# Through-plane conductivity of a plated via array

A layer fills $0<z<L$ and carries vias on a square lattice of pitch $p$. Each via is a metal barrel of outer diameter $D$ and plating thickness $t$, with $0<t\le D/2$ and $D<p$. The metal has conductivity $k_m$; the core inside the barrel and the board around it have conductivity $k_d$. With laterally uniform face temperatures,

$$k_z=k_d+(k_m-k_d)\,\frac{\pi t(D-t)}{p^2}.$$

The comments below supply the argument, phrase by phrase.

## Comment 1. On "conductivity": what is defined, and under which premises

Heat flow is steady and there are no heat sources in the layer. Fourier's law $\mathbf q=-k\nabla T$ holds in each material, with $k_m$ and $k_d$ positive, isotropic and independent of temperature. The barrel walls are straight, parallel to $z$, and run from face to face. Pads and via floors lie outside the layer.

The faces are held at $T=T_h$ on $z=0$ and $T=T_c$ on $z=L$, with $\Delta T=T_h-T_c>0$. The temperature field repeats laterally with the pitch, so one cell of area $p^2$ suffices. If $Q$ is the heat flow through this cell in the $+z$ direction, the through-plane conductivity is defined by

$$k_z=\frac{QL}{p^2\,\Delta T}.$$

At the barrel walls the normal heat flux is continuous. The wall may have a thermal resistance $R_w\ge 0$ per unit of inverse area, meaning that a normal flux $q_n$ from side 1 to side 2 requires a temperature jump $T_1-T_2=R_wq_n$. Perfect contact is the case $R_w=0$.

## Comment 2. On "parallel paths": the field is found, not assumed

Try the same linear profile in all three regions:

$$T(z)=T_h-\frac{\Delta T}{L}\,z .$$

It meets every condition of the problem:

- **Heat equation.** In each region $k$ is constant and $\nabla^2T=0$, so $\nabla\cdot(k\nabla T)=0$.
- **Faces.** The profile equals $T_h$ at $z=0$ and $T_c$ at $z=L$.
- **Periodicity.** It does not depend on $x$ or $y$.
- **Walls.** The wall normal is perpendicular to $z$, so $q_n=0$ on both sides. The temperature is the same on both sides, so the jump is zero, as $R_wq_n=0$ requires.

The last item shows that the profile satisfies the wall conditions for every value of $R_w$.

## Comment 3. On "the" solution: there is no second one

Let $w$ be the difference of two solutions. It obeys the same equations, with $w=0$ on both faces. Multiply $\nabla\cdot(k\nabla w)=0$ by $w$, integrate over each region, apply the divergence theorem and add the results:

$$\int k|\nabla w|^2\,dV=\sum_{\text{regions}}\oint w\,k\,\frac{\partial w}{\partial n}\,dS ,$$

where $n$ points out of the region concerned. The faces contribute nothing because $w=0$ there. Opposite sides of the cell cancel by periodicity.

At a wall, let $q_n$ be the flux belonging to $w$, counted from side 1 to side 2. Side 1 contributes $-w_1q_n$ and side 2 contributes $+w_2q_n$. For $R_w>0$ the sum is

$$-(w_1-w_2)\,q_n=-\frac{(w_1-w_2)^2}{R_w}.$$

For $R_w=0$ it vanishes, since $w_1=w_2$. Thus the left side, which cannot be negative, equals a quantity that cannot be positive. Both are zero, and $\nabla w=0$ in each region. Core, barrel and board all touch the faces, where $w=0$, so $w=0$ everywhere. The linear profile is therefore the solution, and the wall resistance does not enter $k_z$.

## Comment 4. On the area average

The flux along $z$ is $q_z=k\,\Delta T/L$, with the local value of $k$. Let $A_m$ be the metal cross-section in one cell. The remaining area $p^2-A_m$, core and board together, has conductivity $k_d$. Integration over the cell gives

$$Q=\frac{\Delta T}{L}\left[k_mA_m+k_d\,(p^2-A_m)\right].$$

Insert this in the definition of $k_z$:

$$k_z=\frac{k_mA_m+k_d(p^2-A_m)}{p^2}=k_d+(k_m-k_d)\frac{A_m}{p^2}.$$

The difference $k_m-k_d$ appears because the metal takes the place of dielectric. Adding $k_mA_m/p^2$ to an undiminished $k_d$ would count the area $A_m$ twice.

## Comment 5. On the factor $t(D-t)$

The barrel occupies the radii from $D/2-t$ to $D/2$. Its cross-section is

$$A_m=\int_{D/2-t}^{D/2}2\pi r\,dr=\pi\left[\frac{D^2}{4}-\left(\frac D2-t\right)^2\right]=\pi t(D-t).$$

Substitution in the last formula of Comment 4 gives the stated result.

Two readings of this area follow directly. The length $\pi(D-t)$ is the circumference at the middle of the plating, so the area is that circumference times the thickness. For $t=D/2$ the core disappears and $A_m=\pi D^2/4$, the area of a completely filled via.

## Comment 6. On "outer diameter"

Here $D$ is the diameter of the hole before plating. If the diameter after plating, $D_i=D-2t$, is given instead, then $D-t=D_i+t$ and

$$A_m=\pi t(D_i+t).$$

Using the outer circumference with the full thickness gives $\pi Dt$. This exceeds the true area by the factor $D/(D-t)$, because the inner parts of the plating have a smaller circumference.

## Comment 7. On "laterally uniform face temperatures"

This condition affects the value, as a comparison with uniform face flux shows. Take $R_w=0$ and $k_m\ne k_d$. Let a uniform flux $q$ enter at $z=0$ and leave at $z=L$, and call the resulting periodic temperature field $\theta$. Let $\overline{\Delta\theta}$ be the difference between its area-averaged face temperatures.

The divergence theorem, with the wall and side terms cancelling as before, gives

$$\int k|\nabla\theta|^2dV=q\,p^2\,\overline{\Delta\theta},\qquad \int k\,\nabla T\cdot\nabla\theta\,dV=q\,p^2\,\Delta T,$$

where $T$ is the linear profile of Comment 2. For that profile itself,

$$\int k|\nabla T|^2dV=\frac{p^2k_z(\Delta T)^2}{L}.$$

The Cauchy–Schwarz inequality with weight $k$ states that the square of the mixed integral is at most the product of the other two:

$$\left(q\,p^2\,\Delta T\right)^2\le q\,p^2\,\overline{\Delta\theta}\;\frac{p^2k_z(\Delta T)^2}{L}
\quad\Longrightarrow\quad \frac{qL}{\overline{\Delta\theta}}\le k_z .$$

Equality would require $\nabla\theta$ to be proportional to $\nabla T$ throughout the cell. The face flux would then be proportional to $k$ and differ between metal and dielectric, contrary to its uniformity. The inequality is therefore strict: under uniform face flux, the conductivity defined with mean face temperatures is smaller than $k_z$.

## Comment 8. A numerical illustration: microvias in a build-up layer

Consider a model build-up layer with laser-drilled, copper-plated microvias that satisfy the premises of Comment 1. The given dimensions are $D=$ 60 µm, $t=$ 15 µm, $p=$ 150 µm and $L=$ 40 µm. The conductivities are assumed: $k_m=$ 400 W/(m K) for the plating and $k_d=$ 0.3 W/(m K) for the dielectric in core and board.

The metal cross-section per via is

$$A_m=\pi t(D-t)=2120\ \text{µm}^2,$$

which is 9.42 % of the cell area. The through-plane conductivity of the model layer is

$$k_z=38.0\ \text{W/(m K)}.$$

With the area $\pi Dt$ in place of $\pi t(D-t)$, the result would be 50.5 W/(m K), which is too high for the reason given in Comment 6.

The curve for the true area flattens as the plating thickens and becomes level at $t=D/2$, where the via is filled, while the line for $\pi Dt$ keeps rising at a constant slope. Both show $k_z$ against the plating thickness $t$, with $D=$ 60 µm, $p=$ 150 µm and the two material conductivities held fixed at the values above.

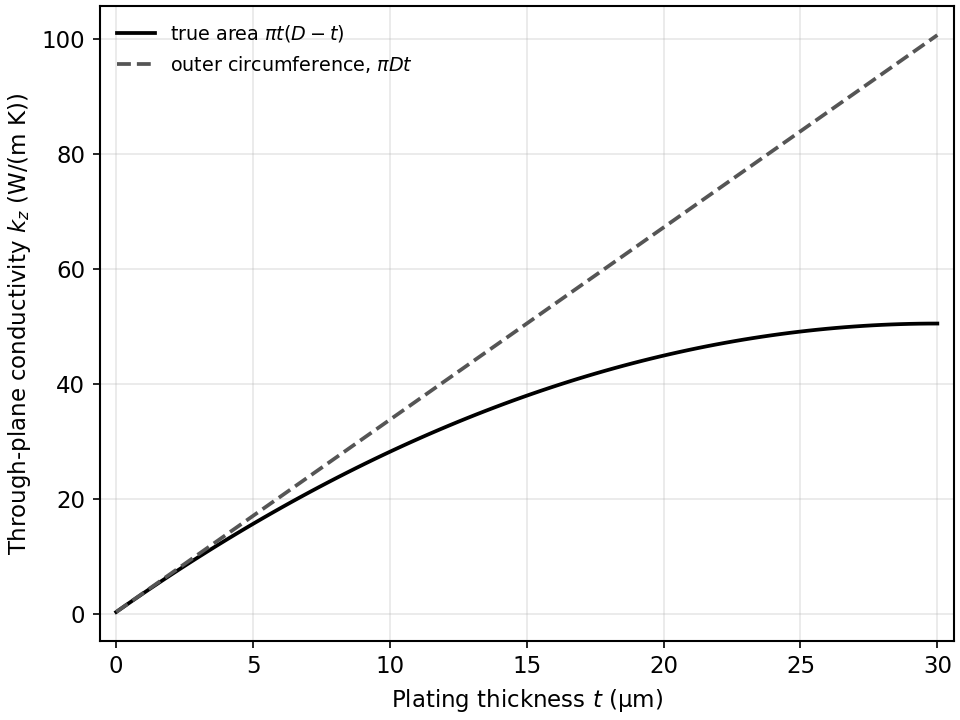

For a given cell-averaged flux $Q/p^2=$ 100 W/cm², the temperature difference between the isothermal faces is

$$\Delta T=\frac{Q}{p^2}\,\frac{L}{k_z}=1.05\ \text{K}.$$

The metal carries the fraction $k_mA_m/(k_zp^2)$ of the heat, or 99.3 %. The flux inside the plating is $k_m/k_z=$ 10.5 times the cell average.